Dear colleague,

The $\Gamma$-centred $q\times q\times q$ mesh for your silver contact, taken as a face-centred cubic (fcc) crystal with one atom per cell, has 8 irreducible points for $q=4$ and 29 for $q=8$. Both numbers follow from counting the mesh points that each symmetry operation leaves in place. I will do this first for a crystal of eight sites and then for every even $q$.

Let $a$ be the cubic lattice constant, with primitive vectors $\mathbf a_1=\frac a2(0,1,1)$, $\mathbf a_2=\frac a2(1,0,1)$ and $\mathbf a_3=\frac a2(1,1,0)$. The reciprocal lattice is $(2\pi/a)\Lambda$, where $\Lambda$ consists of the integer triples that are all even or all odd. It has the basis $\mathbf b_1=(-1,1,1)$, $\mathbf b_2=(1,-1,1)$, $\mathbf b_3=(1,1,-1)$. The mesh consists of the $N=q^3$ points
\begin{equation}
\mathbf k=\frac{2\pi}{aq}\,\mathbf h,\qquad \mathbf h=\sum_{i=1}^3 m_i\mathbf b_i,\qquad m_i=0,\dots,q-1,
\end{equation}
and triples $\mathbf h$ that differ by an element of $q\Lambda$ denote the same point.

The point group $G=O_h$ consists of the 48 permutations of $(x,y,z)$ with arbitrary signs. It contains the inversion, so time reversal, $\mathbf k\to-\mathbf k$, adds no operation. Each $S$ in $G$ maps $\Lambda$ onto itself and therefore permutes the mesh. Points carried into one another form an orbit. An irreducible point is one representative of an orbit, and its weight $w$ is the size of that orbit. For a function $f$ with the period of the reciprocal lattice and with $f(S\mathbf k)=f(\mathbf k)$,
\begin{equation}\label{eq:mean}
\frac1N\sum_{\mathbf k}f(\mathbf k)=\frac1N\sum_{j=1}^{N_{\rm irr}}w_jf(\mathbf k_j).
\end{equation}

\textbf{Eight sites.} The mesh $q=1$ is the single point $\Gamma$, so $q=2$ is the smallest in which symmetry can merge points. Its wave vectors label the Bloch states of an eight-site crystal with periods $2\mathbf a_i$. Put one $s$ orbital on each site, with the orbitals orthonormal, the site energy zero and the nearest-neighbour hopping $-t$. The twelve neighbour vectors $\pm\mathbf a_i$ and $\pm(\mathbf a_i-\mathbf a_j)$ land in pairs on six of the other seven sites. The seventh, displaced by $\mathbf a_1+\mathbf a_2+\mathbf a_3$, is uncoupled. If $P$ exchanges each site with this partner and $J$ is the $8\times8$ matrix of ones, then
\begin{equation}
H=-2t\,(J-\mathbf 1-P).
\end{equation}
The uniform state has $J=8$ and $P=1$. Three further states have $J=0$ and $P=1$, and four have $J=0$ and $P=-1$. Hence
\begin{equation}
\det(\varepsilon\mathbf 1-H)=(\varepsilon+12t)\,\varepsilon^4\,(\varepsilon-4t)^3 .
\end{equation}
For an assumed $t=0.5$ eV, the model has one state at $-6$ eV, four at zero and three at $2$ eV.

The same levels follow from the Bloch energy
\begin{equation}
\varepsilon(\mathbf k)=-4t\,(c_1c_2+c_2c_3+c_3c_1),\qquad c_i=\cos(\pi h_i/q).
\end{equation}
At $q=2$ the point $\Gamma$, $\mathbf h=0$, gives $-12t$. The four $L$ points, $(1,1,1)$ and the three $\mathbf b_i$, give zero. The three $X$ points, $(2,0,0)$, $(0,2,0)$ and $(0,0,2)$, give $4t$. Since $\mathbf h$ and $-\mathbf h$ are the same point here, $G$ permutes the $L$ points as the four body diagonals of a cube and the $X$ points as its three axes. There are thus three orbits, and their weights 1, 4 and 3 are the degeneracies of the levels.

Now let $\operatorname{fix}(S)$ be the number of mesh points with $S\mathbf k=\mathbf k$ modulo a reciprocal lattice vector. For $q=2$ it is one, for $\Gamma$, plus the number of diagonals and axes that $S$ maps onto themselves. The 24 rotations are the identity $E$, half turns about an axis ($C_2$) or a face diagonal ($C_2'$), third turns ($C_3$) and quarter turns ($C_4$):
\begin{center}
\begin{tabular}{lccccc}
class & $E$ & $C_2$ & $C_2'$ & $C_3$ & $C_4$\\ \hline
operations & 1 & 3 & 6 & 8 & 6\\
$L$ points fixed & 4 & 0 & 2 & 1 & 0\\
$X$ points fixed & 3 & 3 & 1 & 0 & 1\\
$\operatorname{fix}(S)$ & 8 & 4 & 4 & 2 & 2
\end{tabular}
\end{center}
The inversion fixes all eight points, so the 24 improper operations repeat these counts:
\begin{equation}
\sum_S\operatorname{fix}(S)=2\,(8+3\cdot4+6\cdot4+8\cdot2+6\cdot2)=144=3\cdot48 .
\end{equation}
The average of $\operatorname{fix}(S)$ over the group is the number of orbits. Counting point by point shows why: $\Gamma$ is fixed by 48 operations, each $L$ by 12 and each $X$ by 16, so the same sum reads $48+4\cdot12+3\cdot16$, and each orbit contributes 48.

\textbf{The general statement.} Let a finite group $G$ map a mesh of $N$ points onto itself, and count the pairs $(S,\mathbf k)$ in which $S$ fixes $\mathbf k$. By the orbit--stabiliser theorem, each of the $w$ points of an orbit is fixed by $|G|/w$ operations, so every orbit supplies $|G|$ pairs. This gives Burnside's lemma,
\begin{equation}\label{eq:burnside}
N_{\rm irr}=\frac1{|G|}\sum_{S\in G}\operatorname{fix}(S)\;\ge\;\frac N{|G|}.
\end{equation}
The bound holds because the identity contributes $N$ and no term is negative. For the eight sites it is $1/6$, against the actual value 3.

To evaluate the sum on a larger fcc mesh, write $S$ as an integer matrix $M_S$ in the basis $\mathbf b_i$. A point is fixed when $(M_S-\mathbf 1)\mathbf m\equiv0 \pmod q$. Row and column operations that are invertible over the integers preserve the number of solutions and bring $M_S-\mathbf 1$ to its Smith normal form, $\operatorname{diag}(d_1,d_2,d_3)$. Here $d_1$, $d_1d_2$ and $d_1d_2d_3$ are the greatest common divisors of the minors of order 1, 2 and 3. The congruence $dm\equiv0\pmod q$ has $\gcd(d,q)$ solutions, with $\gcd(0,q)=q$, so
\begin{equation}
\operatorname{fix}(S)=\prod_{i=1}^3\gcd(d_i,q).
\end{equation}
For example, $(x,y,z)\to(y,-x,-z)$ has
\begin{equation}
M_S-\mathbf 1=\begin{pmatrix}-1&-1&0\\0&-2&1\\1&-1&-1\end{pmatrix},
\end{equation}
with determinant $-4$ and a $2\times2$ minor equal to $-1$. Its $d_i$ are $1,1,4$, and it fixes $\gcd(4,q)$ points.

For a simple cubic (sc) lattice, write $\mathbf k=2\pi\mathbf u/(aq)$, with each component of $\mathbf u$ defined modulo $q$. The components are integers on the $\Gamma$-centred mesh and integers plus $\frac12$ on the half-shifted mesh, and $O_h$ preserves both meshes. Split $S$ into cycles of coordinates. A cycle whose signs multiply to $+1$ leaves one component free and gives a factor $q$. A cycle whose signs multiply to $-1$ requires $2u\equiv0\pmod q$. For even $q$ this has two solutions on the centred mesh and none on the shifted one.

Conjugate operations fix equally many points, so one operation per class suffices. For even $q$, the last three columns give $\operatorname{fix}(S)$:
\begin{center}
\begin{tabular}{llcccc}
class & image of $(x,y,z)$ & fcc $d_i$ & fcc & sc centred & sc shifted\\ \hline
$E$ & $(x,y,z)$ & $0,0,0$ & $q^3$ & $q^3$ & $q^3$\\
$3C_2$ & $(-x,-y,z)$ & $1,2,0$ & $2q$ & $4q$ & 0\\
$6C_2'$ & $(y,x,-z)$ & $1,2,0$ & $2q$ & $2q$ & 0\\
$8C_3$ & $(y,z,x)$ & $1,1,0$ & $q$ & $q$ & $q$\\
$6C_4$ & $(-y,x,z)$ & $1,1,0$ & $q$ & $2q$ & 0\\
$I$ & $(-x,-y,-z)$ & $2,2,2$ & 8 & 8 & 0\\
$3\sigma_h$ & $(x,y,-z)$ & $1,0,0$ & $q^2$ & $2q^2$ & 0\\
$6\sigma_d$ & $(y,x,z)$ & $1,0,0$ & $q^2$ & $q^2$ & $q^2$\\
$8S_6$ & $(-y,-z,-x)$ & $1,1,2$ & 2 & 2 & 0\\
$6S_4$ & $(y,-x,-z)$ & $1,1,4$ & $\gcd(4,q)$ & 4 & 0
\end{tabular}
\end{center}

\textbf{Your meshes.} At $q=2$ the fcc column reproduces the counts for the eight sites. For any even $q$, Eq.~\eqref{eq:burnside} gives
\begin{equation}
N_{\rm irr}^{\rm fcc}=\frac{q^3+9q^2+32q+24+6\gcd(4,q)}{48}.
\end{equation}
\begin{center}
\begin{tabular}{rrrrr}
$q$ & $N$ & $\sum_S\operatorname{fix}(S)$ & $N_{\rm irr}$ & $N/48$\\ \hline
2 & 8 & 144 & 3 & 0.167\\
4 & 64 & 384 & 8 & 1.33\\
6 & 216 & 768 & 16 & 4.50\\
8 & 512 & 1392 & 29 & 10.7
\end{tabular}
\end{center}
The ratio of $N_{\rm irr}$ to its lower bound is $1+9/q+O(q^{-2})$, and the term $9/q$ comes from the nine mirror planes. Going from $q=4$ to $q=8$ multiplies the number of mesh points by 8, but the number you have to compute by 3.62.

The orbits for $q=4$ are
\begin{center}
\begin{tabular}{lcccccccc}
$h_1h_2h_3$ & $000$ & $111$ & $200$ & $220$ & $222$ & $311$ & $400$ & $420$\\ \hline
$w$ & 1 & 8 & 6 & 12 & 4 & 24 & 3 & 6
\end{tabular}
\end{center}
With $f=\varepsilon^2$ for the model band, these eight terms in Eq.~\eqref{eq:mean} give $12t^2=3$ eV$^2$, as does the sum over all 64 points.

For the simple cubic meshes with $q=2n$, the last two columns give
\begin{equation}
N_{\rm irr}^{\rm centred}=\frac{q^3+12q^2+44q+48}{48}=\frac{(n+1)(n+2)(n+3)}{6},
\end{equation}
\begin{equation}
N_{\rm irr}^{\rm shifted}=\frac{q^3+6q^2+8q}{48}=\frac{n(n+1)(n+2)}{6}.
\end{equation}
A direct count confirms both. With $-n<u_i\le n$, an orbit is an unordered triple of values $|u_i|$, repetition allowed. There are $n+1$ such values on the centred mesh and $n$ on the shifted one, giving $\binom{n+3}{3}$ and $\binom{n+2}{3}$ triples. At $q=8$ these are 35 and 20, against 29 for your fcc mesh. All three meshes have the same $N$ and the same group, so their counts differ through the points fixed by operations other than the identity.

The mesh size $q$ decides how far each count lies above the bound $N/48$, as the plot of their ratio shows; the simple cubic curves represent counts only at even $q$. All three ratios fall towards 1, with the fcc points lying between the centred and the shifted simple cubic curves and approaching $1+9/q$ from above. Your meshes need 6 times the bound at $q=4$ and still 2.72 times at $q=8$.

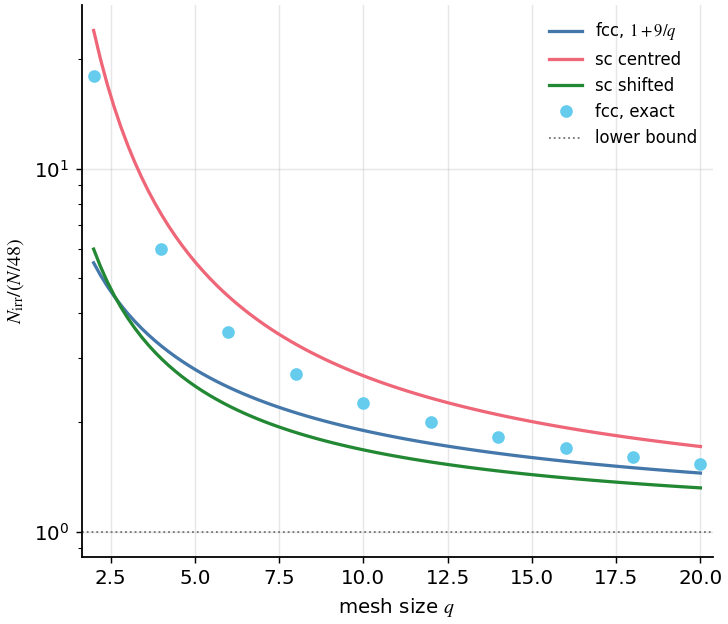

With best regards